# The Harbola–Sahni work potential and its virial property

**Conventions.** Hartree atomic units are used: lengths are in bohr, energies are in hartree, and two electrons repel with energy $1/|\mathbf r-\mathbf r'|$. Densities count electrons, so the density $n$ is positive and a hole, being a deficit, is negative. A field is the force on an electron. The operator $\nabla$ acts on $\mathbf r$. The exchange energy is written $E_x$ and the exchange field $\boldsymbol{\mathcal E}_x$.

**Premises.**

- **P1.** The state is one Slater determinant of finitely many orthonormal spin orbitals. Each has a real spatial part $\varphi_i$ and a spin $\sigma_i$, up or down.
- **P2.** The orbitals are continuous, and smooth except at finitely many nuclei. They and their gradients are bounded and decay exponentially. The density $n=\sum_i\varphi_i^2$ is positive everywhere.
- **P3.** Wherever the work potential $W_x$ is used, the field defined in comment 3 has zero curl away from the nuclei. Comments 6 and 9 prove this for two classes of states.
- **P4.** Wherever the Kohn–Sham exchange potential $v_x$ is used, the determinant is the Kohn–Sham ground state of $n$, and $E_x[n]$ has a functional derivative $v_x=\delta E_x/\delta n$. This derivative is bounded, has a bounded gradient and tends to a constant at infinity, which is set to zero.

## 1. At "the Fermi hole has charge −1"

The Slater–Condon rule for a two-electron operator gives the spin-summed pair density of the determinant:

$$P(\mathbf r,\mathbf r')=n(\mathbf r)n(\mathbf r')-\sum_\sigma\gamma_\sigma(\mathbf r,\mathbf r')^2,\qquad \gamma_\sigma(\mathbf r,\mathbf r')=\sum_{i:\,\sigma_i=\sigma}\varphi_i(\mathbf r)\varphi_i(\mathbf r').$$

The Fermi hole of an electron at $\mathbf r$ is defined by $P=n(\mathbf r)\,[\,n(\mathbf r')+\rho_x(\mathbf r,\mathbf r')\,]$, so that

$$\rho_x(\mathbf r,\mathbf r')=-\frac{1}{n(\mathbf r)}\sum_\sigma\gamma_\sigma(\mathbf r,\mathbf r')^2\le 0. \tag{1}$$

Multiplying out the square separates the position of the electron from the position within the hole:

$$\rho_x(\mathbf r,\mathbf r')=-{\sum_{ij}}'c_{ij}(\mathbf r)\,\varphi_i(\mathbf r')\varphi_j(\mathbf r'),\qquad c_{ij}=\frac{\varphi_i\varphi_j}{n}. \tag{2}$$

The primed sum runs over ordered pairs of equal spin, including $i=j$. The hole is thus a finite mixture of fixed orbital products, with weights that depend on where the electron is. Since $n$ is the sum of all the $\varphi_i^2$, the weights obey

$$\sum_i c_{ii}=1,\qquad |c_{ij}|\le 1. \tag{3}$$

Orbitals of equal spin are orthonormal in space, so integration of (2) over $\mathbf r'$ keeps the terms with $i=j$ and removes the rest. For every $\mathbf r$,

$$\int\rho_x(\mathbf r,\mathbf r')\,d^3r'=-\sum_i c_{ii}=-1. \tag{4}$$

## 2. At "exchange is the interaction of an electron with its hole"

The mean electron repulsion is half the integral of $P/|\mathbf r-\mathbf r'|$. The product $n(\mathbf r)n(\mathbf r')$ gives the Hartree energy, and the remainder defines the exchange energy:

$$E_x=\frac12\iint\frac{G(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad G(\mathbf r,\mathbf r')=n(\mathbf r)\,\rho_x(\mathbf r,\mathbf r'). \tag{5}$$

The factor $n(\mathbf r)$ cancels the denominator in (1). Therefore $G=-\sum_\sigma\gamma_\sigma^2$ is symmetric under interchange of its two arguments, whether or not $\rho_x$ is. The Cauchy–Schwarz inequality, applied to each $\gamma_\sigma$, also gives $|G|\le n(\mathbf r)n(\mathbf r')$.

The Coulomb potential of the hole at the electron's own position is the Slater potential $v_S$. With (2),

$$v_S(\mathbf r)=\int\frac{\rho_x(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=-{\sum_{ij}}'c_{ij}\,y_{ij},\qquad y_{ij}(\mathbf r)=\int\frac{\varphi_i(\mathbf r')\varphi_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{6}$$

Equation (5) then reads $E_x=\tfrac12\int n\,v_S\,d^3r$.

## 3. At "take the field of the hole"

Coulomb's law gives the force that the hole exerts on its electron:

$$\boldsymbol{\mathcal E}_x(\mathbf r)=\int\rho_x(\mathbf r,\mathbf r')\,\frac{\mathbf r-\mathbf r'}{|\mathbf r-\mathbf r'|^3}\,d^3r'. \tag{7}$$

The hole is bounded and an inverse-square singularity is integrable in three dimensions, so the integral exists. Because $\rho_x\le0$, each element of the hole pulls the electron towards itself.

The kernel in (7) equals $-\nabla(1/|\mathbf r-\mathbf r'|)$. This minus sign cancels the one in (2), leaving

$$\boldsymbol{\mathcal E}_x={\sum_{ij}}'c_{ij}\,\nabla y_{ij}. \tag{8}$$

The gradient of the Slater potential contains a further term, since the product rule applied to (6) also differentiates the weights:

$$-\nabla v_S=\boldsymbol{\mathcal E}_x+{\sum_{ij}}'y_{ij}\,\nabla c_{ij}. \tag{9}$$

The last sum describes the change in shape of the hole as the electron moves. The field (7) is the force with that shape held fixed, and it equals $-\nabla v_S$ at those points where the last sum vanishes.

## 4. At "far away the electron sees a unit charge"

The sum rule (4) fixes the charge of the hole but says nothing about its location. The far field therefore needs an estimate, which the form (2) supplies.

Write $\mathbf k(\mathbf s)=\mathbf s/s^3$. Its matrix of derivatives, $(\delta_{ab}-3\hat s_a\hat s_b)/s^3$, has the eigenvalues $1/s^3$, $1/s^3$ and $-2/s^3$. For $r'\le r/2$, every point on the segment from $\mathbf r$ to $\mathbf r-\mathbf r'$ is at least $r/2$ from the origin. The mean value inequality then gives

$$|\mathbf k(\mathbf r-\mathbf r')-\mathbf k(\mathbf r)|\le\frac{2}{(r/2)^3}\,r'=\frac{16\,r'}{r^3}.$$

Multiplied by $|\varphi_i\varphi_j|$ and integrated over $\mathbf r'$, this bound is of order $r^{-3}$. The remaining region, $r'>r/2$, contributes an amount that decays exponentially with $r$, by P2 and the integrability of the kernel. Replacing $\mathbf k(\mathbf r-\mathbf r')$ by $\mathbf k(\mathbf r)$ and using orthonormality thus gives, for equal spins,

$$-\nabla y_{ij}=\delta_{ij}\,\frac{\hat{\mathbf r}}{r^2}+O(r^{-3}).$$

Insert this in (8). By (3) the weights are bounded, so they cannot enlarge the order of the remainder, and the diagonal weights add up to one. Hence, uniformly in direction,

$$\boldsymbol{\mathcal E}_x=-\frac{\hat{\mathbf r}}{r^2}+O(r^{-3}). \tag{10}$$

## 5. At "the potential is the work done against the field"

The Harbola–Sahni potential is the work needed to bring an electron from infinity to $\mathbf r$ against the force (7):

$$W_x(\mathbf r)=-\int_\infty^{\mathbf r}\boldsymbol{\mathcal E}_x\cdot d\boldsymbol\ell. \tag{11}$$

For this to define a function of $\mathbf r$, the result must depend neither on the path nor on the direction from which the path arrives.

The first requirement concerns the curl. Each $\nabla y_{ij}$ is curl-free, but (8) mixes these gradients with weights that vary in space, so

$$\nabla\times\boldsymbol{\mathcal E}_x={\sum_{ij}}'\nabla c_{ij}\times\nabla y_{ij}. \tag{12}$$

Premise P3 is the statement that this sum vanishes. Space with finitely many points removed is simply connected, so Stokes' theorem then makes the line integral between two points independent of the path. The field is bounded, so the integral extends continuously to the nuclei.

The second requirement follows from (10). Two rays can be joined by an arc of radius $L$ and length at most $\pi L$. The field on that arc is of order $L^{-2}$, so the work along it tends to zero as $L\to\infty$.

Under P1–P3, therefore, $W_x$ is well defined, vanishes at infinity and satisfies

$$-\nabla W_x=\boldsymbol{\mathcal E}_x. \tag{13}$$

Choosing a radial path and inserting (10) gives its tail:

$$W_x(\mathbf r)=\int_r^\infty\left[-\frac1{s^2}+O(s^{-3})\right]ds=-\frac1r+O(r^{-2}). \tag{14}$$

## 6. At "the curl vanishes for a spherical atom"

Suppose that, for each spin, the occupied orbitals fill complete subshells about one nucleus at the origin. By the addition theorem for spherical harmonics, a subshell with radial function $R$ and angular momentum $l$ contributes

$$\frac{2l+1}{4\pi}\,R(r)\,R(r')\,P_l(\cos\theta)$$

to $\gamma_\sigma$, where $P_l$ is a Legendre polynomial and $\theta$ is the angle between $\mathbf r$ and $\mathbf r'$. The hole (1) is therefore unchanged when both arguments undergo the same rotation $\mathsf T$.

Substituting $\mathbf r'\to\mathsf T\mathbf r'$ in (7) gives $\boldsymbol{\mathcal E}_x(\mathsf T\mathbf r)=\mathsf T\boldsymbol{\mathcal E}_x(\mathbf r)$. Rotations about the axis through $\mathbf r$ show that the field has no transverse part. The other rotations show that its radial component $\mathcal E_r$ is a function of the distance $r$ alone. Such a field is the gradient of a radial function, so P3 holds and

$$W_x(r)=\int_r^\infty\mathcal E_r(s)\,ds. \tag{15}$$

## 7. At "symmetrise to obtain the virial relation"

Form the virial of the field, with the density as weight:

$$\int n\,\mathbf r\cdot\boldsymbol{\mathcal E}_x\,d^3r=\iint G(\mathbf r,\mathbf r')\,\frac{\mathbf r\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r\,d^3r'.$$

By comment 2, the magnitude of the integrand is at most $r\,n(\mathbf r)n(\mathbf r')/|\mathbf r-\mathbf r'|^2$, which is integrable under P2. Fubini's theorem then allows the two variables to be interchanged. The interchange leaves $G$ and the denominator unchanged and turns the numerator into $\mathbf r'\cdot(\mathbf r'-\mathbf r)$.

The integral equals the mean of its two forms, and the mean of the two kernels is

$$\frac12\,\frac{\mathbf r\cdot(\mathbf r-\mathbf r')+\mathbf r'\cdot(\mathbf r'-\mathbf r)}{|\mathbf r-\mathbf r'|^3}=\frac12\,\frac{|\mathbf r-\mathbf r'|^2}{|\mathbf r-\mathbf r'|^3}=\frac{1}{2\,|\mathbf r-\mathbf r'|}.$$

This is the kernel of (5), including its factor of one half. Thus

$$E_x=\int n\,\mathbf r\cdot\boldsymbol{\mathcal E}_x\,d^3r. \tag{16}$$

Equation (16) rests on P1 and P2 and makes no use of the curl. Premise P3 enters when the field is replaced by a gradient through (13), which gives the virial property of the work potential:

$$\boxed{\,E_x=-\int n(\mathbf r)\,\mathbf r\cdot\nabla W_x(\mathbf r)\,d^3r\,} \tag{17}$$

The choice of origin does not matter. Shifting it by $\mathbf a$ changes the right side of (16) by $-\mathbf a\cdot\int n\,\boldsymbol{\mathcal E}_x\,d^3r$. This net force is the double integral of the symmetric function $G$ times an antisymmetric kernel, so it is zero.

For the Slater potential, (9) and (16) give instead

$$-\int n\,\mathbf r\cdot\nabla v_S\,d^3r=E_x+{\sum_{ij}}'\int n\,y_{ij}\,\mathbf r\cdot\nabla c_{ij}\,d^3r. \tag{18}$$

## 8. At "the Kohn–Sham exchange potential obeys the same relation"

Add P4, and scale the orbitals as $\varphi_{i\lambda}(\mathbf r)=\lambda^{3/2}\varphi_i(\lambda\mathbf r)$ with $\lambda>0$. They remain orthonormal and have the density $n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r)$.

If the original orbitals solve the Kohn–Sham equations in the potential $v_s(\mathbf r)$, the scaled ones solve them in $\lambda^2v_s(\lambda\mathbf r)$, with every eigenvalue multiplied by $\lambda^2$. The order of the levels is preserved, so the scaled determinant is the Kohn–Sham ground state of $n_\lambda$. Changing variables to $\lambda\mathbf r$ and $\lambda\mathbf r'$ in (5) leaves one factor of $\lambda$ from the Coulomb denominator:

$$E_x[n_\lambda]=\lambda\,E_x[n].$$

Differentiate at $\lambda=1$, where $\partial n_\lambda/\partial\lambda=3n+\mathbf r\cdot\nabla n=\nabla\cdot(\mathbf r\,n)$. The chain rule and one integration by parts give the Levy–Perdew relation,

$$E_x=\int v_x\,\nabla\cdot(\mathbf r\,n)\,d^3r=-\int n\,\mathbf r\cdot\nabla v_x\,d^3r. \tag{19}$$

The surface term vanishes because $v_x$ is bounded and $n$ decays exponentially. Subtracting (19) from (17) yields

$$\int n\,\mathbf r\cdot\nabla(W_x-v_x)\,d^3r=0. \tag{20}$$

This is one linear condition on a function, and it does not imply $W_x=v_x$. To see this, take two linearly independent smooth functions that vanish outside a bounded region. Some nonzero combination $u$ of them has $\int n\,\mathbf r\cdot\nabla u\,d^3r=0$, because one homogeneous equation in two unknowns has a nontrivial solution. Then $W_x+u$ has the same virial and the same tail as $W_x$. An identification with $v_x$ needs a separate argument.

## 9. At "for two electrons the two potentials coincide"

Take a two-electron singlet whose determinant has one doubly occupied orbital $\varphi$. Then $n=2\varphi^2$, and $\gamma_\sigma=\varphi(\mathbf r)\varphi(\mathbf r')$ for each spin. Equation (1) becomes

$$\rho_x(\mathbf r,\mathbf r')=-\frac{2\varphi(\mathbf r)^2\varphi(\mathbf r')^2}{2\varphi(\mathbf r)^2}=-\frac12\,n(\mathbf r').$$

This hole does not depend on the position of the electron, so the gradient can be taken outside the integral in (7). With the Hartree potential $v_H(\mathbf r)=\int n(\mathbf r')\,d^3r'/|\mathbf r-\mathbf r'|$, the field is $\boldsymbol{\mathcal E}_x=\tfrac12\nabla v_H$. Premise P3 holds whatever the shape of the density. Since $v_H$ vanishes at infinity, (11) gives $W_x=-\tfrac12v_H$, and (6) gives the same for $v_S$.

For every density in this class, (5) is an explicit functional:

$$E_x[n]=-\frac14\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

A variation within the class acts equally on the two density factors, so $\delta E_x=-\tfrac12\int v_H\,\delta n\,d^3r$. The electron number is fixed, so this determines $v_x$ up to a constant, which P4 sets to zero. Hence

$$W_x=v_x=v_S=-\tfrac12\,v_H. \tag{21}$$

## 10. Numerical illustration: beryllium in the Bohr model

**The model.** Four electrons are assumed to occupy the hydrogenic $1s$ and $2s$ orbitals of the potential $-Z/r$, with $Z$ = 4. The $2p$ level is degenerate with $2s$ in this potential, so the configuration $1s^22s^2$ is part of the assumption. All values below belong to this model. Premises P1 and P2 hold, the nodeless $1s$ orbital keeping $n$ positive, and P3 follows from comment 6.

Let $x=Zr$, and let the indices 1 and 2 now label the two spatial orbitals $\varphi_i=Z^{3/2}R_i(x)/\sqrt{4\pi}$, with

$$R_1=2e^{-x},\qquad R_2=\frac{2-x}{2\sqrt2}\,e^{-x/2}.$$

With $S=R_1^2+R_2^2$, a spherical shell holds $2x^2S\,dx$ electrons. Adding the two spins in (2) gives the weights $w_{ij}=R_iR_j/S$:

$$w_{11}=\frac{32e^{-x}}{D},\qquad w_{22}=\frac{(2-x)^2}{D},\qquad w_{12}=\frac{4\sqrt2\,(2-x)\,e^{-x/2}}{D},$$

where $D=32e^{-x}+(2-x)^2$.

**The field.** Both orbitals are $s$ orbitals, so the hole is spherical about the nucleus wherever the electron is. By Gauss's law, the force on the electron comes from the part of the hole inside its own radius. The enclosed parts of the orbital products, $q_{ij}=\int_0^x t^2R_iR_j\,dt$, are

$$q_{11}=1-e^{-2x}(1+2x+2x^2),\qquad q_{12}=\frac{\sqrt2}{3}\,x^3e^{-3x/2},$$

$$q_{22}=1-e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^4}{8}\right).$$

The enclosed hole charge is $-Q$, with $Q=w_{11}q_{11}+2w_{12}q_{12}+w_{22}q_{22}$. Gauss's law and (15) give

$$\mathcal E_r=-\frac{Q}{r^2},\qquad W_x=-Z\int_x^\infty\frac{Q(t)}{t^2}\,dt. \tag{22}$$

Equations (1) and (4) imply $0\le Q\le1$. Hence $W_x$ rises monotonically with $r$ and lies between $-1/r$ and zero.

**The Slater potential.** The shell theorem gives $y_{ij}=ZY_{ij}$ with $Y_{ij}=q_{ij}/x+\int_x^\infty tR_iR_j\,dt$, that is,

$$Y_{11}=\frac1x-e^{-2x}\left(1+\frac1x\right),\qquad Y_{12}=\frac{2\sqrt2}{27}\,(2+3x)\,e^{-3x/2},$$

$$Y_{22}=\frac1x-e^{-x}\left(\frac1x+\frac34+\frac x4+\frac{x^2}{8}\right).$$

By (6), $v_S=-Z\,(w_{11}Y_{11}+2w_{12}Y_{12}+w_{22}Y_{22})$. This expression and quadrature of (22) give the following values, with potentials in hartree.

| $r$ (bohr) | $Q$ | $W_x$ | $v_S$ | $-1/r$ |
|---|---|---|---|---|
| 0 | 0 | -3.5881 | -4.1934 | $-\infty$ |
| 0.1 | 0.0532 | -3.2616 | -3.8709 | -10.0000 |
| 0.25 | 0.3572 | -2.3787 | -3.0084 | -4.0000 |
| 0.5 | 0.7619 | -1.2779 | -1.8901 | -2.0000 |
| 1 | 0.2294 | -0.7118 | -0.7345 | -1.0000 |
| 2 | 0.8145 | -0.4854 | -0.4854 | -0.5000 |
| 3 | 0.9836 | -0.3328 | -0.3328 | -0.3333 |

At the nucleus $W_x$ is finite and lies above $v_S$ by 0.605 hartree. At 3 bohr the product $rW_x$ is -0.9984, within one percent of the limit $-1$ required by (14).

The gap between the two potentials closes almost entirely between 0.5 and 1 bohr, as the logarithmic plot of $-W_x$ and $-v_S$ against $r$ for $Z$ = 4 shows. Farther out both merge with the straight line $1/r$, the potential of a unit charge. Towards the nucleus they level off at different finite values, with $v_S$ the deeper of the two.

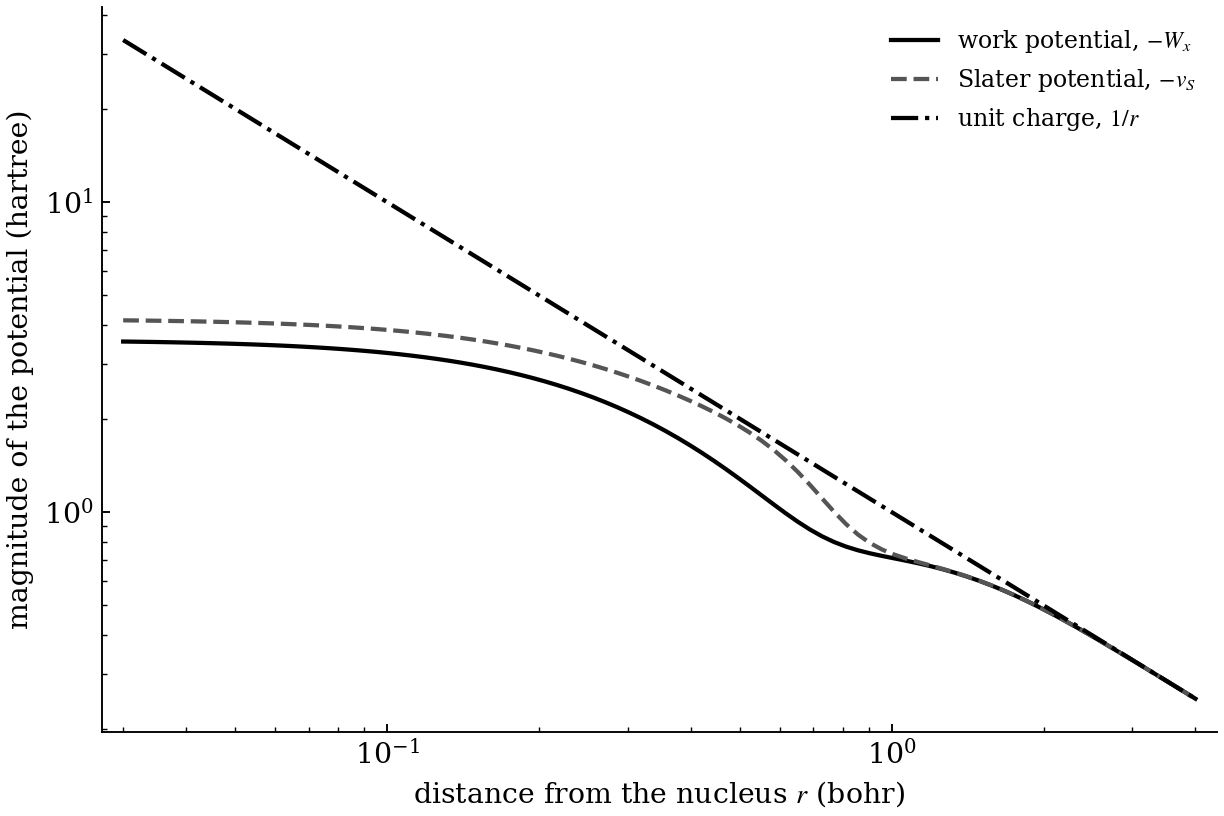

**The energy from its definition.** Inserting $v_S$ in $E_x=\tfrac12\int n\,v_S\,d^3r$ cancels the denominator $S$ of the weights. What remains are the integrals $K_{ij}=\int_0^\infty x^2R_iR_jY_{ij}\,dx$, each a sum of terms of the type $\int_0^\infty x^me^{-bx}dx=m!/b^{m+1}$:

$$E_x=-Z\,(K_{11}+K_{22}+2K_{12})=-Z\left(\frac58+\frac{77}{512}+2\cdot\frac{16}{729}\right). \tag{23}$$

This is -3.2771 hartree.

**The energy from the virial.** By (22), $r\,dW_x/dr=ZQ/x$. The denominator cancels again, since $SQ=\sum_{ij}R_iR_jq_{ij}$, and the same elementary integrals give

$$-\int n\,\mathbf r\cdot\nabla W_x\,d^3r=-2Z\int_0^\infty x\,S\,Q\,dx=-2Z\left(\frac5{16}+\frac{77}{1024}+2\cdot\frac8{729}\right). \tag{24}$$

The three terms agree one by one with those of (23), and numerical quadrature of (24) gives -3.2771 hartree.

The same virial formed with the Slater potential is -3.8790 hartree. The difference is the last term of (18), which here reads $2Z\int_0^\infty x^3S\sum_{ij}Y_{ij}\,(dw_{ij}/dx)\,dx$ and equals -0.6018 hartree. In this model the virial of $v_S$ thus exceeds the exchange energy in magnitude by 18.4 percent, while the virial of $W_x$ reproduces it, as (17) requires.